# Appendix A. Electron and quasiparticle operators of the chiral Luttinger liquid

## A.1 Premises and conventions

Identical particles move in a plane, in a real or synthetic magnetic field whose Lorentz force has magnitude $\mathcal B$ times the speed. For electrons in a field $B$ this means $\mathcal B=|eB|$; for neutral atoms in a rotating trap $\mathcal B$ is found in Section A.8. The magnetic length is $\ell=\sqrt{\hbar/\mathcal B}$.

All densities count particles. An operator that raises the particle number by $s$ carries charge $se$, where $e$ is the charge of one particle, sign included. For neutral atoms "charge" stands for particle number, and $e=1$. The "electron operator" adds one constituent particle, be it an electron or an atom.

The results hold under five premises.

1. **Incompressible bulk.** The liquid has the uniform density $n_0=\nu/(2\pi\ell^2)$, with $\nu=1/m$ and $m$ a positive integer. The temperature is zero, excitation energies lie below the bulk gap $\Delta$, and wavelengths are long compared with $\ell$.
2. **A single edge.** The boundary is a closed line of length $L\gg\ell$, with coordinate $x$ along it and $y$ along the outward normal. Its state is specified by its outward displacement $h(x,t)$.
3. **Linear confinement.** Near the edge the energy of a particle, interactions included, is $\mu+U'y$, with a constant slope $U'>0$ that is independent of the shape of the edge. Energies are counted with $\mu$ times the particle number subtracted.
4. **Quantization.** The commutators of the Fourier components of the edge density are translation-invariant numbers, and the Heisenberg equation reproduces the classical motion.
5. **Locality.** Adding a particle at a point changes the edge density by a delta function at that point. Up to a constant amplitude, this operation is represented by the exponential of the edge field that has this property. An admissible quasiparticle has the same exchange factor with a particle whichever of the two lies ahead.

For operators $X$ and $Y$ whose commutator is a number, we use the Baker–Campbell–Hausdorff identities

$$e^Xe^Y=e^{X+Y}e^{[X,Y]/2}=e^Ye^Xe^{[X,Y]},\qquad [X,e^Y]=[X,Y]\,e^Y. \tag{A1}$$

## A.2 The classical edge wave

The confining force $U'$ is balanced by the Lorentz force when the liquid drifts along the edge with speed

$$v=\frac{U'}{\mathcal B}=\frac{U'\ell^2}{\hbar}. \tag{A2}$$

We orient $x$ along this drift. A displacement $h$ adds $\rho=n_0h$ particles per unit length of edge. They move with speed $v$ and so carry the excess particle current $v\rho$. The continuity equation becomes

$$\partial_t\rho+v\,\partial_x\rho=0. \tag{A3}$$

Its solutions are functions of $x-vt$: the edge supports a wave that travels in a single direction.

By premise 3, the energy of the deformation is the potential energy of the strip between $y=0$ and $y=h$:

$$H=\int_0^L dx\int_0^{h}dy\;n_0U'y=\frac{U'}{2n_0}\int_0^L\rho^2\,dx=\pi\hbar vm\int_0^L\rho^2\,dx. \tag{A4}$$

The last step uses $U'=\hbar v/\ell^2$ and $1/n_0=2\pi m\ell^2$. The magnetic length cancels, and the bulk enters the edge energy through the integer $m$.

## A.3 Quantization

Introduce the angle $u=2\pi x/L$ and the energy $\varepsilon=2\pi\hbar v/L$, and expand

$$\rho(x)=\frac1L\sum_{j=-\infty}^{\infty}\rho_je^{iju},\qquad \rho_{-j}=\rho_j^\dagger .$$

The component $Q=\rho_0$ is the excess number of particles on the edge. Inserting the series in (A4) gives

$$H=\frac{m\varepsilon}{2}Q^2+m\varepsilon\sum_{j\ge1}\rho_{-j}\rho_j ,$$

where the order of the factors fixes the zero of energy.

A translation by an angle $u_0$ multiplies $[\rho_j,\rho_{j'}]$ by $e^{i(j+j')u_0}$. Premise 4 therefore requires $[\rho_j,\rho_{j'}]=c_j\delta_{j+j',0}$ with numbers $c_j$. In particular, $Q$ commutes with every $\rho_j$ and is conserved. For $j\ge1$ the Heisenberg equation reads

$$i\hbar\dot\rho_j=[\rho_j,H]=m\varepsilon c_j\rho_j ,$$

whereas (A3) gives $i\hbar\dot\rho_j=j\varepsilon\rho_j$. The two agree when $c_j=j/m$, so that

$$[\rho_j,\rho_{j'}]=\frac jm\,\delta_{j+j',0}. \tag{A5}$$

For $j\ge1$ put $\rho_j=\sqrt{j/m}\;b_j$. Then $[b_j,b_{j'}^\dagger]=\delta_{jj'}$, and

$$H=\varepsilon\Big(\frac m2Q^2+\sum_{j\ge1}j\,b_j^\dagger b_j\Big). \tag{A6}$$

The edge is a set of oscillators with wave numbers $2\pi j/L$ and energies $j\varepsilon$, together with a charging term. The ground state $|0\rangle$ has $Q=0$ and is annihilated by every $b_j$; angular brackets denote averages in this state.

## A.4 The edge field and its exponentials

Define the field $\phi$ by the sign and normalization convention

$$\rho(x)=-\frac1{2\pi}\,\partial_x\phi(x). \tag{A7}$$

Integrating the Fourier series term by term gives

$$\phi(x)=\theta-Qu+\frac{i}{\sqrt m}\big[A(u)-A^\dagger(u)\big],\qquad A(u)=\sum_{j\ge1}\frac{b_j}{\sqrt j}\,e^{iju}. \tag{A8}$$

The constant of integration $\theta$ is a Hermitian operator, taken to commute with the oscillators. With $\xi=u-u'$, the oscillator algebra yields

$$[\rho(x),\phi(x')]=\frac{[Q,\theta]}{L}-\frac{i}{mL}\sum_{j\ne0}e^{ij\xi}.$$

This commutator vanishes at separated points if the first term supplies the missing $j=0$ member of the sum. We therefore set $[Q,\theta]=-i/m$ and obtain

$$[\rho(x),\phi(x')]=-\frac im\,\delta(x-x'), \tag{A9}$$

where the delta function has period $L$.

The time dependence follows from (A6). Each oscillator evolves as $b_j(t)=b_je^{-ij\varepsilon t/\hbar}$, and $\dot\theta=(i/\hbar)[H,\theta]=\varepsilon Q/\hbar$. Since $\varepsilon/\hbar=2\pi v/L$, both changes amount to replacing $u$ by $u-2\pi vt/L$ in (A8). Hence $\phi(x,t)=\phi(x-vt)$.

For real $p$ define the normal-ordered exponential

$$V_p(x)=e^{ip(\theta-Qu)}\;e^{pA^\dagger(u)/\sqrt m}\;e^{-pA(u)/\sqrt m}. \tag{A10}$$

Taking the adjoint gives $V_p^\dagger=V_{-p}$. Products of these operators are reordered with the commutator

$$[A(u),A^\dagger(u')]=\sum_{j\ge1}\frac{e^{ij\xi}}{j}=-\ln\big(1-e^{i\xi}\big). \tag{A11}$$

Here $\xi$ is given an infinitesimal positive imaginary part, which makes the series converge. Then $1-e^{i\xi}$ has a positive real part, and the logarithm takes its principal value.

To relate $V_p$ to the plain exponential of $\phi$, damp the $j$th term of $A$ by $e^{-\pi ja/L}$, with a short length $a$. The commutator (A11) at $\xi=0$ becomes $-\ln(1-e^{-2\pi a/L})$, and (A1) gives

$$e^{ip\phi}=\big(1-e^{-2\pi a/L}\big)^{g/2}\,V_p,\qquad g=\frac{p^2}{m}.$$

For $a\ll L$ the bracket tends to $2\pi a/L$. We keep this prefactor, remove the damping from $V_p$, and adopt as the definition of the exponential

$$e^{ip\phi(x)}\equiv\Big(\frac{2\pi a}{L}\Big)^{g/2}V_p(x). \tag{A12}$$

## A.5 Charge and statistics

**Charge.** The commutator of $\rho(x)$ with each of the three exponents in (A10) is a number, and the exponents add up to $ip\phi$. Applying the last identity of (A1) to each factor and using (A9), we find

$$[\rho(x),e^{ip\phi(x')}]=\frac pm\,\delta(x-x')\,e^{ip\phi(x')}. \tag{A13}$$

Integration over $x$ gives $[Q,e^{ip\phi}]=(p/m)\,e^{ip\phi}$. Thus $e^{ip\phi(x')}$ adds $p/m$ particles, or the charge $pe/m$, at the point $x'$, and its adjoint removes them. By premise 5 the electron operator has $p=m$:

$$\psi^\dagger(x)=\frac{e^{im\phi(x)}}{\sqrt{2\pi a}}. \tag{A14}$$

The length $a$ stands for the constant amplitude that premise 5 leaves open. A carrier wave $e^{-ik_0x}$, which fixes the origin of momentum, is omitted from (A14); it cancels from exchange factors and from correlation functions at equal positions.

**Product rule.** Consider $V_p(x)V_q(x')$. The exponents that contain $\theta$ obey

$$[\theta-Qu,\;\theta-Qu']=\frac{i\xi}{m},$$

so merging their two exponentials into one produces the factor $e^{-ipq\xi/2m}$. Moving $e^{-pA(u)/\sqrt m}$ to the right of $e^{qA^\dagger(u')/\sqrt m}$ produces, by (A1) and (A11), the factor $(1-e^{i\xi})^{pq/m}$. Together these give

$$V_p(x)V_q(x')=K(\xi)^{pq/m}\,W_{pq}(x,x'), \tag{A15}$$

with

$$K(\xi)=e^{-i\xi/2}\big(1-e^{i\xi}\big)=-2i\sin\frac\xi2$$

and the normal-ordered remainder

$$W_{pq}=e^{i(p+q)\theta-iQ(pu+qu')}\;e^{[pA^\dagger(u)+qA^\dagger(u')]/\sqrt m}\;e^{-[pA(u)+qA(u')]/\sqrt m}.$$

Powers of $K$ are defined through $\ln K=-i\xi/2+\ln(1-e^{i\xi})$. For $0<\xi<2\pi$ we have $1-e^{i\xi}=2\sin(\xi/2)\,e^{i(\xi-\pi)/2}$, and negative $\xi$ follows by complex conjugation. Therefore

$$\ln K(\xi)=\ln\Big|2\sin\frac\xi2\Big|-\frac{i\pi}{2}\,\mathrm{sgn}\,\xi,\qquad 0<|\xi|<2\pi. \tag{A16}$$

**Exchange.** The remainder $W_{pq}$ is unchanged when $(p,x)$ and $(q,x')$ are interchanged. The two orders of the product thus differ by the ratio of $K(\xi)^{pq/m}$ to $K(-\xi)^{pq/m}$. The moduli cancel by (A16), leaving

$$e^{ip\phi(x)}e^{iq\phi(x')}=e^{-i\pi(pq/m)\,\mathrm{sgn}(x-x')}\;e^{iq\phi(x')}e^{ip\phi(x)} \tag{A17}$$

for $0<|x-x'|<L$. For $p=q=m$ the phase is $e^{\mp i\pi m}=(-1)^m$, so that

$$\psi^\dagger(x)\psi^\dagger(x')=(-1)^m\,\psi^\dagger(x')\psi^\dagger(x). \tag{A18}$$

The choice $p=-q=m$ gives the same sign for $\psi^\dagger$ and $\psi$ at separated points. The operator of unit charge is fermionic for odd $m$ and bosonic for even $m$. Under the five premises, a liquid of electrons therefore requires odd $m$, and a liquid of bosonic atoms requires even $m$.

**Quasiparticles.** For $p=m$ and general $q$, the phase in (A17) is $e^{-i\pi q}$ when $x>x'$ and $e^{i\pi q}$ when $x<x'$. Premise 5 requires the two to be equal, so $e^{2\pi iq}=1$ and $q$ is an integer. The admissible charges are the multiples of $e/m$, and the elementary quasiparticle is created by $e^{i\phi}$. By (A17), exchanging two such quasiparticles gives the phase $e^{\mp i\pi/m}$, which for $m>1$ is neither bosonic nor fermionic.

The indices $p$ and $q$ add in the remainder of (A15) as the two points merge, so $m$ quasiparticles combine into the operator with the charge and statistics of one particle. Since the total particle number is an integer, a process that changes $Q$ by $1/m$ leaves a compensating fraction in the bulk or on another edge.

## A.6 Propagators

Define

$$G_p(x,t)=\big\langle e^{-ip\phi(x,t)}\,e^{ip\phi(0,0)}\big\rangle .$$

Because the field depends on $x-vt$, we may use (A15) with indices $-p$ and $p$ and with $\xi=2\pi(x-vt+i0)/L$. In the remainder, $\theta$ drops out and the factor containing $Q$ equals 1 on the ground state. The oscillator exponentials also reduce to 1, since $A|0\rangle=0$ and $\langle0|A^\dagger=0$. Including the prefactors from (A12), we obtain

$$G_p(x,t)=\Big(\frac{2\pi a}{L}\Big)^gK(\xi)^{-g}=\left[\frac{i\pi a/L}{\sin\big[\pi(x-vt+i0)/L\big]}\right]^{g}, \tag{A19}$$

with the branch fixed by $\ln K$. For $L\to\infty$ at fixed $x-vt$ the sine may be replaced by its argument, and $L$ cancels:

$$G_p(x,t)=\Big(\frac{ia}{x-vt+i0}\Big)^{p^2/m}. \tag{A20}$$

The exponent is $m$ for the electron operator and $1/m$ for the quasiparticle:

$$\langle\psi(x,t)\psi^\dagger(0,0)\rangle=\frac1{2\pi a}\Big(\frac{ia}{x-vt+i0}\Big)^{m},\qquad G_1(x,t)=\Big(\frac{ia}{x-vt+i0}\Big)^{1/m}. \tag{A21}$$

At $m=1$ the length $a$ cancels from the first expression, which then equals $\int_0^\infty(dk/2\pi)\,e^{ik(x-vt+i0)}$. This is the propagator of free fermions moving in one direction, with the states $k>0$ empty.

Equations (A13), (A17) and (A20) are collected in the following table.

| Operator | Charge added | Exchange factor | Propagator exponent |
|---|---|---|---|
| $e^{im\phi}$ | $e$ | $(-1)^m$ | $m$ |
| $e^{i\phi}$ | $e/m$ | $e^{\mp i\pi/m}$ | $1/m$ |

## A.7 Tunnelling density of states

**Finite edge.** Insert a complete set of eigenstates $|f\rangle$, with energies $E_f$, in $G_p$. Its Fourier transform at $x=0$ is then the spectral density

$$\mathcal A_p(E)=\int_{-\infty}^{\infty}\frac{dt}{2\pi\hbar}\,e^{iEt/\hbar}G_p(0,t)=\sum_f\big|\langle f|e^{ip\phi(0)}|0\rangle\big|^2\,\delta(E-E_f).$$

To evaluate it, expand $K^{-g}=e^{ig\xi/2}(1-e^{i\xi})^{-g}$ with the binomial series:

$$K(\xi)^{-g}=\sum_{n\ge0}C_n(g)\,e^{i(n+g/2)\xi},\qquad C_n(g)=\frac{\Gamma(n+g)}{\Gamma(g)\,n!}. \tag{A22}$$

At $x=0$ we have $\xi=-\varepsilon t/\hbar$, and each term transforms into a single line:

$$\mathcal A_p(E)=\Big(\frac{2\pi a}{L}\Big)^g\sum_{n\ge0}C_n(g)\,\delta(E-E_n),\qquad E_n=\Big(n+\frac g2\Big)\varepsilon. \tag{A23}$$

The threshold $g\varepsilon/2$ equals the charging term of (A6) at $Q=p/m$, and $n\varepsilon$ is the energy left in the oscillators.

The weights can also be read from the state $V_p(0)|0\rangle$. By (A10), its component with $n_j$ quanta in oscillator $j$ has the squared amplitude $\prod_j(g/j)^{n_j}/n_j!$. At $n=2$, for example, two quanta with $j=1$ contribute $g^2/2$ and one quantum with $j=2$ contributes $g/2$. Their sum is $g(g+1)/2=C_2(g)$, in agreement with (A22).

**Long edge.** Let $L\to\infty$ at fixed $E>0$, so that $n\simeq E/\varepsilon$ grows without bound. Stirling's formula gives $C_n(g)\simeq n^{g-1}/\Gamma(g)$. Dividing each weight by the line spacing $\varepsilon$ and using $2\pi/(L\varepsilon)=1/(\hbar v)$, we find

$$\mathcal A_p(E)=\Big(\frac{a}{\hbar v}\Big)^g\,\frac{E^{g-1}}{\Gamma(g)}. \tag{A24}$$

Conversely, Euler's integral gives $\int_0^\infty\mathcal A_p(E)\,e^{-E\tau/\hbar}dE=(a/v\tau)^g$, which is (A20) at $x=0$ and $t=-i\tau$. The two routes agree in exponent and prefactor.

The tunnelling density of states $D(E)$, per unit energy and unit length, is the spectral density of $\psi^\dagger$ for $E>0$. For $E<0$ it is that of $\psi$, evaluated at $|E|$. Removal corresponds to $p=-m$, which has the same $g=m$ as addition. Hence $D(E)=\mathcal A_m(|E|)/(2\pi a)$, and with $E=\hbar\omega$ measured from $\mu$,

$$D(\hbar\omega)=\frac{1}{2\pi\hbar v\,(m-1)!}\Big(\frac{a|\omega|}{v}\Big)^{m-1}. \tag{A25}$$

The density of states is constant for $m=1$ and vanishes as $|\omega|^{m-1}$ for $m>1$. The quasiparticle spectral density, given by (A24) with $g=1/m$, varies as $E^{1/m-1}$ and diverges at threshold for $m>1$.

**Tunnelling rate.** Couple one point of the edge, with an energy-independent amplitude, to a reservoir of constant density of states that is filled up to $\mu+E_b$, with $E_b>0$. To lowest order in the coupling, Fermi's golden rule makes the transfer rate proportional to

$$\int_0^{E_b}D(E)\,dE=\frac{1}{2\pi a\,m!}\Big(\frac{aE_b}{\hbar v}\Big)^m .$$

Under the five premises, for a long edge at $m=3$ and $E_b$ below the gap, this lowest-order rate grows as $E_b^3$.

**Occupation numbers.** Write $\psi(x)=L^{-1/2}\sum_kd_ke^{ikx}$, where $d_k$ removes a particle of wave number $k$. The equal-time function $\langle\psi^\dagger(x)\psi(0)\rangle$ then equals $L^{-1}\sum_k\langle d_k^\dagger d_k\rangle e^{-ikx}$. It also equals $G_{-m}(x,0)/(2\pi a)$. Comparison with (A22) shows that the state with $k=-2\pi(n+m/2)/L$ has the occupation

$$S_n=\Big(\frac{2\pi a}{L}\Big)^{m-1}C_n(m). \tag{A26}$$

The index $n$ counts states inward from the last occupied one. By (A23), $S_n$ is also the weight of the $n$th line in $LD(E)$.

## A.8 Rotating bosons at $\nu=1/2$

Take bosonic atoms of mass $M$ with a repulsive contact interaction, confined to a plane in a harmonic trap of angular frequency $\omega_\perp$. In a frame rotating at $\Omega<\omega_\perp$, an atom with momentum $\mathbf P$ and angular momentum $L_z$ has the Hamiltonian

$$\frac{\mathbf P^2}{2M}+\frac12M\omega_\perp^2r^2-\Omega L_z=\frac{(\mathbf P-M\omega_\perp\hat{\mathbf z}\times\mathbf r)^2}{2M}+\omega_dL_z,$$

where $\omega_d=\omega_\perp-\Omega$. The first term on the right describes Landau levels with $\mathcal B=2M\omega_\perp$ and spacing $2\hbar\omega_\perp$. We restrict the atoms to the lowest level. With $z$ the complex coordinate in the plane, its orbitals are $z^le^{-|z|^2/4\ell^2}$. They have angular momentum $l\hbar$, squared norm proportional to $(2\ell^2)^l\,l!$, and mean square radius $2\ell^2(l+1)$.

Within this level, $\omega_dL_z$ therefore equals the potential $\hbar\omega_dr^2/2\ell^2=M\omega_\perp\omega_dr^2$ up to a constant. A droplet of $N$ atoms at $m=2$ has a radius $R$ fixed by $N=\pi R^2n_0$, and the slope at its edge is $U'=2M\omega_\perp\omega_dR$. With (A2) and $L=2\pi R$ this gives

$$\ell=\sqrt{\frac{\hbar}{2M\omega_\perp}},\qquad R=2\ell\sqrt N,\qquad v=\omega_dR,\qquad \varepsilon=\hbar\omega_d. \tag{A27}$$

We take the droplet to be in the Laughlin state

$$\Psi_N\propto\prod_{i<k}(z_i-z_k)^2\,\exp\Big(-\sum_i\frac{|z_i|^2}{4\ell^2}\Big).$$

It vanishes when two atoms meet and so has zero contact energy. Two results of the edge theory can be checked against it.

First, its angular momentum is $\hbar N(N-1)$, so its energy is $N\hbar\omega_\perp+\hbar\omega_dN(N-1)$. Changing $N$ to $N+Q$ raises this by $\mu Q+\hbar\omega_dQ^2$, with $\mu=\hbar\omega_\perp+\hbar\omega_d(2N-1)$. The quadratic term is the charging term of (A6) at $m=2$.

Second, the highest power of $z_1$ in $\Psi_N$ is $l_0=2(N-1)$, and

$$\prod_{i\ge2}(z_1-z_i)^2=z_1^{l_0}-2Zz_1^{l_0-1}+\dots,\qquad Z=\sum_{i\ge2}z_i .$$

The remaining polynomial factor depends on coordinate differences. With respect to the state of the other $N-1$ atoms, $Z$ therefore has a Gaussian distribution, with mean square modulus $2(N-1)\ell^2$. Using the orbital norms, the occupations of orbitals $l_0-1$ and $l_0$ stand in the ratio

$$\frac{4\cdot2(N-1)\ell^2}{2\ell^2\,l_0}=2 .$$

This equals $S_1/S_0=C_1(2)$ from (A26).

## A.9 Numerical illustration

Consider a model droplet of $^{87}$Rb atoms, of mass 86.91 amu. We assume $N$ = 50 atoms, a trap frequency $\omega_\perp/2\pi$ = 2000 Hz, a rotation offset $\omega_d/2\pi$ = 2 Hz, and a bulk gap $\Delta/2\pi\hbar$ = 200 Hz. The ratio $a/\ell$ is assumed to be 1. All values below belong to this model.

Equation (A27) gives $\ell$ = 171 nm and $R$ = 2.41 µm. The bulk density is 2.74 atoms per µm², the edge has length $L$ = 15.2 µm, and the edge wave travels at $v$ = 30.3 µm/s. The line spacing is $\varepsilon/2\pi\hbar$ = 2.0 Hz.

The operator $e^{2i\phi}$ adds one atom, is bosonic, and has $g=2$. Its lines lie at $E_n=(n+1)\varepsilon$, with weights $S_n=(n+1)\,a/R$ in $LD(E)$. The operator $e^{i\phi}$ adds half an atom, has the exchange factor $\mp i$, and has $g=1/2$. Its lines lie at $E_n=(n+1/4)\varepsilon$, not counting the energy of the compensating fraction. Equations (A22), (A23) and (A26) give the first five lines of each.

| $n$ | Atom: $E_n/2\pi\hbar$ (Hz) | Atom: $S_n$ | Quasiparticle: $E_n/2\pi\hbar$ (Hz) | Quasiparticle: $C_n(1/2)$ |
|---|---|---|---|---|
| 0 | 2.0 | 0.071 | 0.5 | 1.000 |
| 1 | 4.0 | 0.141 | 2.5 | 0.500 |
| 2 | 6.0 | 0.212 | 4.5 | 0.375 |
| 3 | 8.0 | 0.283 | 6.5 | 0.312 |
| 4 | 10.0 | 0.354 | 8.5 | 0.273 |

All these energies lie below a tenth of the assumed gap. The shortest wavelength involved, $L/4$, is 22.2 magnetic lengths, so the lines satisfy the conditions on energy and wavelength in premise 1.

At $m=2$, (A25) becomes $D(E)=a|E|/(2\pi\hbar^2v^2)$. The weight that this linear law assigns to an interval $\varepsilon$ centred on the atom line $n=4$ is $L\varepsilon D(E_4)$ = 0.354, equal to the tabulated $S_4$.

The passage from the discrete lines (A23) to the long-edge law (A24) is shown in the figure for both operators at $m=2$: the points are the weights $C_n(g)$ at $E_n/\varepsilon=n+g/2$, and the curves are $\varepsilon\mathcal A_p(E)$ from (A24) in the same units, $(E/\varepsilon)^{g-1}/\Gamma(g)$. The atom weights rise linearly with energy and lie exactly on their curve. The quasiparticle weights fall, and the $E^{-1/2}$ law exceeds them by 13% at $n=0$ but by only 0.9% at $n=1$.

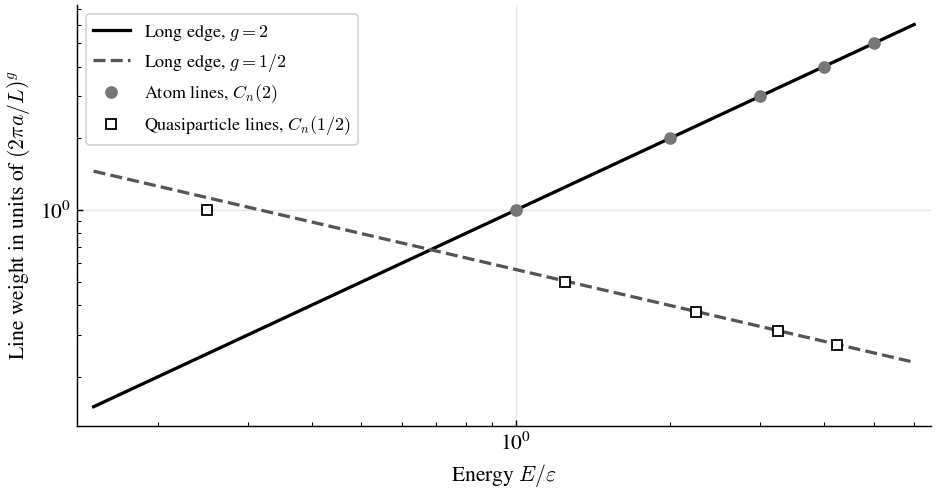

Finally, by (A19), increasing the separation from $L/8$ to $L/2$ multiplies the modulus of the equal-time propagator by $[\sin(\pi/8)]^g$. This factor is 0.146 for the atom and 0.619 for the quasiparticle. The first is the fourth power of the second, since the exponents $m$ and $1/m$ stand in the ratio $m^2=4$.